# Stillinger–Lovett conditions and their quantum extension

## 1. Model and statement

Jellium: $N$ electrons of mass $m$ and charge $-e$ in a periodic cube of volume $V$, with a rigid, uniform, neutralising background. SI units; $n=N/V$, $\beta=1/k_BT$, $T>0$. The motion is nonrelativistic and there is no magnetic field:

$$H=\sum_j\frac{p_j^2}{2m}+\frac1{2V}\sum_{\mathbf k\ne0}v_k\sum_{j\ne l}e^{i\mathbf k\cdot(\mathbf r_j-\mathbf r_l)},\qquad v_k=\frac{e^2}{\varepsilon_0k^2}.\tag{1}$$

The background cancels the term $\mathbf k=0$. With classical mechanics and Boltzmann statistics, (1) is the classical one-component plasma (OCP). The state is a homogeneous, isotropic fluid in equilibrium. The thermodynamic limit is taken first, the limit $q\to0$ afterwards.

Plasma frequency, Debye wave number and quantum parameter:

$$\omega_p^2=\frac{ne^2}{\varepsilon_0m}=\frac{nv_qq^2}{m},\qquad \kappa^2=\beta m\omega_p^2,\qquad x=\frac{\beta\hbar\omega_p}{2}.\tag{2}$$

Let $f(n)$ be the free energy per volume of the uniform neutral system, the background being compressed along with the electrons. The pressure is $P=nf'-f$, and $P'\equiv(\partial P/\partial n)_T=nf''$.

With $\rho_{\mathbf q}=\sum_je^{-i\mathbf q\cdot\mathbf r_j}$, the static structure factor at $q\ne0$ is

$$S(q)=\frac{\langle\rho_{\mathbf q}\rho_{-\mathbf q}\rangle}{N}=1+n\int h(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,\tag{3}$$

where $1+h$ is the spin-averaged pair distribution function.

**To be derived.** For the classical OCP,

$$S(q)=\frac{q^2}{\kappa^2}-\beta P'\,\frac{q^4}{\kappa^4}+o(q^4).\tag{4}$$

At any degeneracy,

$$S(q)=\frac{\hbar q^2}{2m\omega_p}\coth\frac{\hbar\omega_p}{2k_BT}+o(q^2)=x\coth x\;\frac{q^2}{\kappa^2}+o(q^2).\tag{5}$$

**Real-space form.** Premise M: $\int(1+r^2)|h|\,d^3r$ is finite; for the fourth moment, $\int r^4|h|\,d^3r$ is finite too. The angular average of the phase in (3) is

$$\frac{\sin qr}{qr}=1-\frac{q^2r^2}{6}+\frac{q^4r^4}{120}-\dots,$$

and M allows termwise integration to the corresponding order. Comparison with (5) gives

$$n\int h\,d^3r=-1,\qquad n\kappa^2\int r^2h\,d^3r=-6\,x\coth x.\tag{6}$$

The first condition says that the hole around an electron cancels its charge. The second fixes the second moment of the hole. For the classical OCP, comparison with (4) gives the same first condition and

$$n\kappa^2\int r^2h\,d^3r=-6,\qquad n\kappa^4\int r^4h\,d^3r=-120\,\beta P'.\tag{7}$$

The classical zeroth and second moments are the two Stillinger–Lovett conditions.

## 2. The spectrum and its sum rule

Define the dynamic structure factor by

$$\langle\rho_{\mathbf q}(t)\rho_{-\mathbf q}\rangle=N\int S(q,\omega)\,e^{-i\omega t}\,d\omega,\qquad S(q)=\int S(q,\omega)\,d\omega .$$

Frequency integrals run over the whole real axis. In terms of eigenstates $|s\rangle$ with energies $E_s$ and Gibbs weights $w_s$,

$$S(q,\omega)=\frac1N\sum_{s,s'}w_s\,|\langle s'|\rho_{-\mathbf q}|s\rangle|^2\,\delta\!\left(\omega-\frac{E_{s'}-E_s}{\hbar}\right)\ge0 .$$

Exchange $s$ and $s'$ and use inversion symmetry: $S(q,-\omega)=e^{-\beta\hbar\omega}S(q,\omega)$. The odd part of the spectrum is therefore $\tanh(\beta\hbar\omega/2)$ times the even part. In an integral against $S(q,\omega)$, any odd function may be multiplied by this tanh without changing the result.

The interaction commutes with $\rho_{\mathbf q}$, so the kinetic energy gives the double commutator

$$[\rho_{\mathbf q},[H,\rho_{-\mathbf q}]]=\frac{N\hbar^2q^2}{m}.$$

Its mean value is $2N\hbar\int\omega S(q,\omega)\,d\omega$. Inserting the tanh puts this f-sum rule in the form

$$\int G(\omega)\,S(q,\omega)\,d\omega=\frac{q^2}{m},\qquad G(\omega)=\frac{2\omega}{\hbar}\tanh\frac{\beta\hbar\omega}{2}.\tag{8}$$

Classically, $S(q,\omega)$ is even and non-negative (Wiener–Khinchin theorem). Maxwellian velocities, independent of the positions, give

$$\int\omega^2S(q,\omega)\,d\omega=\frac{\langle|\dot\rho_{\mathbf q}|^2\rangle}{N}=\frac{q^2}{\beta m}.$$

So (8) holds for the OCP with $G=\beta\omega^2$. In this notation, (5) and the leading term of (4) are one statement: $S(q)/q^2\to1/[mG(\omega_p)]$.

## 3. Route A: screened response and a Matsubara sum

Method: find the response to an external potential, then convert response into fluctuation.

### Step 1. Response and fluctuation

Apply a weak potential energy $\phi_{\rm ext}e^{i\mathbf q\cdot\mathbf r+\nu t}$, with $\nu>0$, switched on from the remote past. Write the induced density amplitude as $\delta n=-X(q,\nu)\,\phi_{\rm ext}$. Kubo's formula gives

$$X(q,\nu)=\frac{2n}{\hbar}\int\frac{\omega\,S(q,\omega)}{\omega^2+\nu^2}\,d\omega=n\int\frac{G(\omega)\,S(q,\omega)}{\omega^2+\nu^2}\,d\omega.\tag{9}$$

Define $X(q,0)$ as the static isothermal response. It is given by the last form at $\nu=0$, with $G/\omega^2$ read as $\beta$ at $\omega=0$. For the OCP, $G/\omega^2=\beta$ at every frequency, so

$$X(q,0)=n\beta S(q)\qquad\text{(classical)}.\tag{10}$$

For the quantum gas introduce the Matsubara frequencies $\nu_l=2\pi l/\beta\hbar$, with integer $l$. The partial-fraction series of coth reads

$$\sum_{l=-\infty}^{\infty}\frac1{\omega^2+\nu_l^2}=\frac{\beta\hbar}{2\omega}\coth\frac{\beta\hbar\omega}{2}=\frac{\beta}{G(\omega)}.\tag{11}$$

Sum (9) over $l$. All terms are non-negative, so sum and integral commute, and $G$ cancels:

$$S(q)=\frac1{n\beta}\sum_{l=-\infty}^{\infty}X(q,|\nu_l|).\tag{12}$$

The response is needed at $\nu=0$ and at each $\nu_l>0$.

### Step 2. Static response

Hold the background fixed and modulate the electron density by $\delta n(\mathbf r)=\sum_{\mathbf q\ne0}\delta n_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$. To second order, the free-energy functional changes by

$$\delta F=\frac V2\sum_{\mathbf q}\big[v_q+f_2(q)\big]\,|\delta n_{\mathbf q}|^2+V\sum_{\mathbf q}\phi_{{\rm ext},\mathbf q}^{*}\,\delta n_{\mathbf q}.$$

The term $v_q$ is the electrostatic energy of the mean charge density. The kernel $f_2(q)$ is defined as the remainder: ideal, exchange and correlation parts.

**Premise A1.** The remainder is local at long wavelength: $f_2(q)\to f''(n)=P'/n$ as $q\to0$.

Minimising $\delta F$ gives $X(q,0)=1/[v_q+f_2(q)]$. Since $n\beta v_q=\kappa^2/q^2$,

$$\frac{X(q,0)}{n\beta}=\frac{q^2}{\kappa^2+n\beta f_2(q)\,q^2}=\frac{q^2}{\kappa^2}-\beta P'\frac{q^4}{\kappa^4}+o(q^4).\tag{13}$$

The total potential energy of an electron is

$$\phi=\phi_{\rm ext}+v_q\,\delta n=\frac{f_2}{v_q+f_2}\,\phi_{\rm ext}.$$

The ratio $\phi/\phi_{\rm ext}$ vanishes as $q\to0$: this is perfect screening. Equation (13) holds at any degeneracy. Combined with (10), it is the classical result (4).

### Step 3. Response at $\nu>0$

First take a uniform force $\mathbf F e^{\nu t}$ on every electron. The total momentum commutes with (1), because the pair forces cancel and the background exerts no force. The drift velocity amplitude is then $\mathbf u=\mathbf F/m\nu$, at any coupling and temperature.

**Premise A2.** At each fixed $\nu>0$, the drift produced by the total force $\mathbf F=-i\mathbf q\phi$ tends, as $q\to0$, to the drift produced by a uniform force of the same strength.

The continuity equation is $\nu\,\delta n=-in\,\mathbf q\cdot\mathbf u$. To leading order in $q$,

$$\delta n=-\frac{nq^2}{m\nu^2}\,\phi=-\frac{nq^2}{m\nu^2}\,\big(\phi_{\rm ext}+v_q\,\delta n\big).$$

Solve for $\delta n$ and use $nv_qq^2/m=\omega_p^2$:

$$\lim_{q\to0}\frac{X(q,\nu)}{q^2}=\frac{n}{m}\,\frac1{\nu^2+\omega_p^2}.\tag{14}$$

By (13), this formula also holds at $\nu=0$.

### Step 4. The sum

Equations (8) and (9) give $0\le X(q,\nu)/q^2\le n/m\nu^2$. The bound is independent of $q$ and summable over $l\ne0$. By dominated convergence, the limit $q\to0$ may be taken term by term in (12). With (11),

$$\lim_{q\to0}\frac{S(q)}{q^2}=\frac1{\beta m}\sum_{l=-\infty}^{\infty}\frac1{\nu_l^2+\omega_p^2}=\frac1{mG(\omega_p)}=\frac{\hbar}{2m\omega_p}\coth x .$$

This is (5). The term $l=0$ is the classical coefficient $1/\kappa^2$. The terms $l\ne0$ add $(x\coth x-1)/\kappa^2$.

## 4. Route B: equation of motion and stress fluctuations

Method: write the microscopic density mode as a driven oscillator, then bound the drive. No result of Section 3 is used.

### Step 1. Acceleration of the density mode

Take $\mathbf q$ along $z$. Heisenberg's equation $\dot A=(i/\hbar)[H,A]$, applied once and twice, gives

$$\dot\rho_{\mathbf q}=-\frac{iq}{m}\sum_je^{-iqz_j/2}\,p_{jz}\,e^{-iqz_j/2},$$

$$\ddot\rho_{\mathbf q}=-\frac{q^2}{m^2}\sum_je^{-iqz_j/2}\,p_{jz}^2\,e^{-iqz_j/2}-\frac im\sum_j\mathbf q\cdot\mathbf F_j\,e^{-iqz_j}.$$

Newton's equations give the same expressions with commuting factors. From (1), the force on electron $j$ is

$$\mathbf F_j=-\frac iV\sum_{\mathbf k\ne0}v_k\,\mathbf k\sum_{l\ne j}e^{i\mathbf k\cdot(\mathbf r_j-\mathbf r_l)}.$$

The force term in $\ddot\rho_{\mathbf q}$ becomes

$$-\frac1{mV}\sum_{\mathbf k\ne0}v_k\,(\mathbf q\cdot\mathbf k)\,D_{\mathbf k},\qquad D_{\mathbf k}=\sum_{j\ne l}e^{-i(\mathbf q-\mathbf k)\cdot\mathbf r_j-i\mathbf k\cdot\mathbf r_l}.$$

Separate the term $\mathbf k=\mathbf q$. There $D_{\mathbf q}=(N-1)\rho_{\mathbf q}$, so in the thermodynamic limit it contributes $-\omega_p^2\rho_{\mathbf q}$. In the other terms, symmetrise the coefficient using $D_{\mathbf k}=D_{\mathbf q-\mathbf k}$. The result is

$$\ddot\rho_{\mathbf q}+\omega_p^2\,\rho_{\mathbf q}=-\frac{q^2}{m}\,\Pi_{\mathbf q},\tag{15}$$

with

$$\Pi_{\mathbf q}=\frac1m\sum_je^{-iqz_j/2}\,p_{jz}^2\,e^{-iqz_j/2}+\frac1{2V}\sum_{\mathbf k\ne0,\mathbf q}W(\mathbf k,\mathbf q)\,D_{\mathbf k},$$

$$W(\mathbf k,\mathbf q)=\frac{v_k\,\mathbf q\cdot\mathbf k+v_{|\mathbf q-\mathbf k|}\,\mathbf q\cdot(\mathbf q-\mathbf k)}{q^2}.$$

### Step 2. The drive is a stress

At fixed $\mathbf k$, $v_{|\mathbf q-\mathbf k|}=v_k[1+2\,\mathbf q\cdot\mathbf k/k^2+O(q^2)]$. The terms of order $1/q$ in $W$ cancel, leaving

$$W\to v_k\,(1-2\cos^2\vartheta),$$

where $\vartheta$ is the angle between $\mathbf k$ and $\mathbf q$. Let $\Pi_0$ be the operator with this kernel and with $\mathbf q=0$ in the phases. The angular mean of $1-2\cos^2\vartheta$ is $1/3$. By isotropy,

$$\langle\Pi_0\rangle=\tfrac23E_{\rm kin}+\tfrac13E_{\rm int},$$

with $E_{\rm kin}$ and $E_{\rm int}$ the mean values of the two terms of (1).

Now scale all lengths by $\lambda$ at fixed $N$. The two terms of (1) scale as $\lambda^{-2}$ and $\lambda^{-1}$, and the volume as $\lambda^3$. Differentiating the free energy gives $PV=(2E_{\rm kin}+E_{\rm int})/3$. Hence $\langle\Pi_0\rangle=PV$: the drive is the longitudinal stress, with the macroscopic electric force taken out.

**Premise B1.** The stress has normal fluctuations: $\langle\Pi_{\mathbf q}\Pi_{\mathbf q}^\dagger\rangle\le NC$ for all sufficiently small $q$, with $C$ independent of $q$ and $N$.

### Step 3. The spectrum concentrates at the plasma frequency

On a component of frequency $\omega$, the left side of (15) acts as the factor $\omega_p^2-\omega^2$. Multiply (15) by its adjoint and average:

$$\int(\omega^2-\omega_p^2)^2\,S(q,\omega)\,d\omega=\frac{q^4}{m^2}\,\frac{\langle\Pi_{\mathbf q}\Pi_{\mathbf q}^\dagger\rangle}{N}\le\frac{Cq^4}{m^2}.\tag{16}$$

Regard $G$ as a function of $\omega^2$. With $y=\beta\hbar\omega/2$,

$$\frac{dG}{d(\omega^2)}=\frac\beta2\left(\frac{\tanh y}{y}+\frac1{\cosh^2y}\right),$$

which lies between $0$ and $\beta$. Therefore $|G(\omega)-G(\omega_p)|\le\beta\,|\omega^2-\omega_p^2|$. The classical $G=\beta\omega^2$ obeys the same bound.

Subtract $G(\omega_p)S(q)$ from both sides of (8). Apply this bound, then the Cauchy–Schwarz inequality with (16):

$$\left|\frac{q^2}{m}-G(\omega_p)S(q)\right|\le\beta\int|\omega^2-\omega_p^2|\,S(q,\omega)\,d\omega\le\frac{\beta q^2}{m}\sqrt{C\,S(q)}.\tag{17}$$

Put $S_0(q)=q^2/[mG(\omega_p)]$ and $\sigma=S/S_0$. Then (17) reads $|\sigma^{1/2}-\sigma^{-1/2}|\le\beta\sqrt{CS_0}$. The left side equals $2\sinh(|\ln\sigma|/2)$, which is at least $|\ln\sigma|$. So

$$\left|\ln\frac{S(q)}{S_0(q)}\right|\le\beta\sqrt{C\,S_0(q)}=O(q).\tag{18}$$

Thus $S/S_0\to1$. With the quantum $G$ this is (5); with the classical $G$ it is the leading term of (4).

By Chebyshev's inequality and (16), the fraction of spectral weight with $|\omega^2-\omega_p^2|>\Delta$ is at most $Cq^4/[m^2\Delta^2S(q)]=O(q^2)$, for any fixed $\Delta>0$. The weight collects at $\pm\omega_p$, and detailed balance sets the ratio of the two parts to $e^{2x}$. This is the meaning of the factor

$$\coth x=(n_B+1)+n_B,\qquad n_B=\frac1{e^{2x}-1}:$$

creation and absorption of a plasmon with Bose occupation $n_B$.

### Step 4. The classical $q^4$ term

Multiply (15) by $\rho_{-\mathbf q}$ and take the classical average. Stationarity gives $\langle\ddot\rho_{\mathbf q}\rho_{-\mathbf q}\rangle=-\langle|\dot\rho_{\mathbf q}|^2\rangle=-Nq^2/\beta m$. Define

$$\Lambda(q)=\frac{\langle\Pi_{\mathbf q}\rho_{-\mathbf q}\rangle}{\langle\rho_{\mathbf q}\rho_{-\mathbf q}\rangle}.$$

Then $-q^2/\beta m+\omega_p^2S=-(q^2/m)\Lambda S$, that is,

$$S(q)=\frac{q^2}{\kappa^2+\beta\Lambda(q)\,q^2}.\tag{19}$$

To interpret $\Lambda$, add $\epsilon(\rho_{\mathbf q}+\rho_{-\mathbf q})$ to $H$. To first order in $\epsilon$, the Boltzmann weight shifts the mean of any quantity $A_{\mathbf q}$ of wave vector $\mathbf q$ by $-\beta\epsilon\langle A_{\mathbf q}\rho_{-\mathbf q}\rangle$. Hence $\Lambda=\delta\langle\Pi_{\mathbf q}\rangle/\delta\langle\rho_{\mathbf q}\rangle$, the change of stress per change of density at fixed $T$.

**Premise B2.** In a weak static modulation of long wavelength, the mean stress is the pressure of the uniform fluid at the local density: $\Lambda(q)\to P'$ as $q\to0$.

Expanding (19) gives (4).

## 5. What each route assumes

**Common premises.** Both routes use the Hamiltonian (1), a homogeneous isotropic Gibbs state, the stated order of limits and the sum rule (8). Both need M to pass from $S(q)$ to the moments of $h$. The quantum steps make no use of the exchange symmetry or the spin polarisation, so (5) depends on $n$, $m$, $e$ and $T$ but not on these.

| | Route A | Route B |
|---|---|---|
| Object studied | mean response to a potential | fluctuating density mode |
| Coulomb law enters as | $v_q$ outgrowing $f_2(q)$ | restoring term $\omega_p^2$, independent of $q$ |
| Classical $q^2$ term | A1 | B1 or B2 |
| Classical $q^4$ term | A1 | B2 |
| Quantum $q^2$ term | A1 and A2 | B1 |
| Pressure enters as | derivative of the free energy | mean stress |
| Origin of coth | Matsubara sum | detailed balance at $\pm\omega_p$ |

**Route A assumes locality.** Once the mean electric field is split off, the static and the dynamic response must tend to those of a uniform system. No bound on stress fluctuations is needed.

Without A2, premise A1 still brackets the result. The weight $nG(\omega)S(q,\omega)/[\omega^2X(q,0)]$ is normalised, by (9). By (8), its mean of $\omega^2$ is $\bar\omega^2=nq^2/[mX(q,0)]$, which tends to $\omega_p^2$ under A1. The function $\omega^2/(\omega^2+\nu^2)$ is concave in $\omega^2$, so Jensen's inequality gives

$$X(q,\nu)\le\frac{nq^2}{m\,(\bar\omega^2+\nu^2)}.$$

Insert this in (12) for an upper bound, and keep the term $l=0$ for a lower one:

$$1\le\liminf_{q\to0}\frac{\kappa^2S}{q^2}\le\limsup_{q\to0}\frac{\kappa^2S}{q^2}\le x\coth x.\tag{20}$$

So A1 and M give the first condition in (6) at any degeneracy. Premise A2 places the second moment at the upper end of (20).

**Route B assumes bounded stress fluctuations.** The $q^2$ term requires no equation of state, and (18) bounds its relative error in terms of $C$. Perfect screening follows instead of being built in. Indeed, $G/(\omega^2+\nu^2)$ has bounded slope in $\omega^2$ for each $\nu\ge0$, so the estimate used in (17), applied to (9), gives (14). At $\nu=0$ this is $v_qX(q,0)\to1$.

**The $q^4$ term needs a local equation of state in both routes.** For the OCP, comparison of (10) and (13) with (19) gives $\Lambda(q)=nf_2(q)$, so A1 and B2 are equivalent there. Neither route fixes the value or the sign of $P'$: the stability condition $v_q+f_2(q)>0$ holds at small $q$ for either sign. In the quantum gas, the expansion (4) belongs to the static response (13), which is the term $l=0$ of $S(q)$.

## 6. Jellium at $r_s$ = 10 and $\theta$ = 1

Take the unpolarised gas, with $a_0$ the Bohr radius:

$$a=\left(\frac{3}{4\pi n}\right)^{1/3}=r_sa_0,\qquad k_F=(3\pi^2n)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m},\qquad\theta=\frac{k_BT}{E_F}.$$

With the coupling parameter $\Gamma=\beta e^2/4\pi\varepsilon_0a$,

$$\kappa^2a^2=3\Gamma,\qquad x=\frac{\sqrt{3r_s}}{(9\pi/4)^{2/3}\,\theta}.$$

The quantum factor $x\coth x$ is thus governed by $\sqrt{r_s}/\theta$.

| Quantity | Value |
|---|---|
| $n$ | 1.61 × 10²¹ cm⁻³ |
| $k_BT$ | 0.501 eV |
| $\hbar\omega_p$ | 1.49 eV |
| $1/\kappa$ | 0.131 nm |
| $\Gamma$ | 5.43 |
| $x$ | 1.49 |
| $n_B$ | 0.0538 |

From (4) to (7), for the two systems at the same $n$ and $T$:

| | Classical OCP | Electron gas |
|---|---|---|
| $\lim_{q\to0}S(q)\,k_F^2/q^2$ | 0.226 | 0.372 |
| $n\kappa^2\int r^2h\,d^3r$ | −6 | −9.88 |
| $-(n/a^2)\int r^2h\,d^3r$ | 0.368 | 0.607 |

The quantum coefficient is 1.65 times the classical one. The terms $l\ne0$ of (12) supply 39 % of it. It exceeds its own $T\to0$ limit, $\hbar/2m\omega_p$, by $2n_B$ = 10.8 %.

**Consequence for the shape of the hole.** A pair distribution is non-negative, so $h\ge-1$. Suppose also that $h\le0$ everywhere. Let $h_0=-1$ for $r<a$ and $h_0=0$ outside; it too satisfies $n\int h_0\,d^3r=-1$. Then

$$n\int r^2(h_0-h)\,d^3r=n\int(r^2-a^2)(h_0-h)\,d^3r\ge0,$$

because the two factors have the same sign at every $r$. Since $-n\int r^2h_0\,d^3r=3a^2/5$, the second condition in (6) requires

$$\frac{2\,x\coth x}{\Gamma}\ge\frac35 .$$

If this inequality fails, $h$ must be positive somewhere. For the classical OCP it fails when $\Gamma>10/3$. At the present coupling the classical left side is 0.368, below $3/5$, so the classical pair distribution must exceed 1 at some distance. For the electron gas the left side is 0.607, above $3/5$, so this argument does not force an overshoot.

On cooling at fixed $r_s$ = 10, the second moment of the hole levels off in the electron gas at $2x/\Gamma$ = 0.548, while the classical value $2/\Gamma$ falls to zero in proportion to $\theta$; on heating, the two curves approach each other. They drop below the line $3/5$, where $h$ must be positive somewhere, at $\theta$ = 1.63 for the classical OCP and at $\theta$ = 0.96 for the electron gas, just under the tabulated $\theta$ = 1.

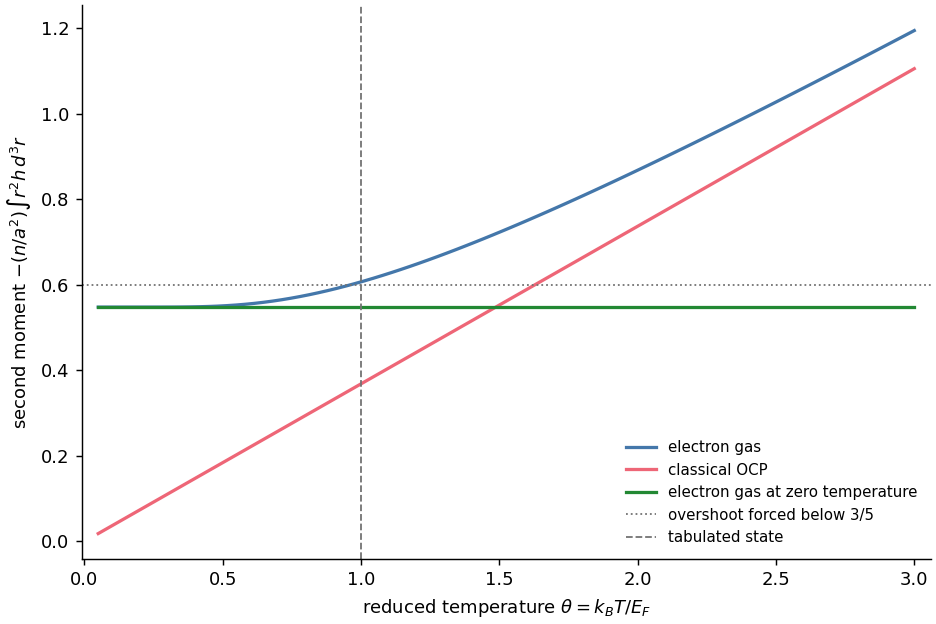

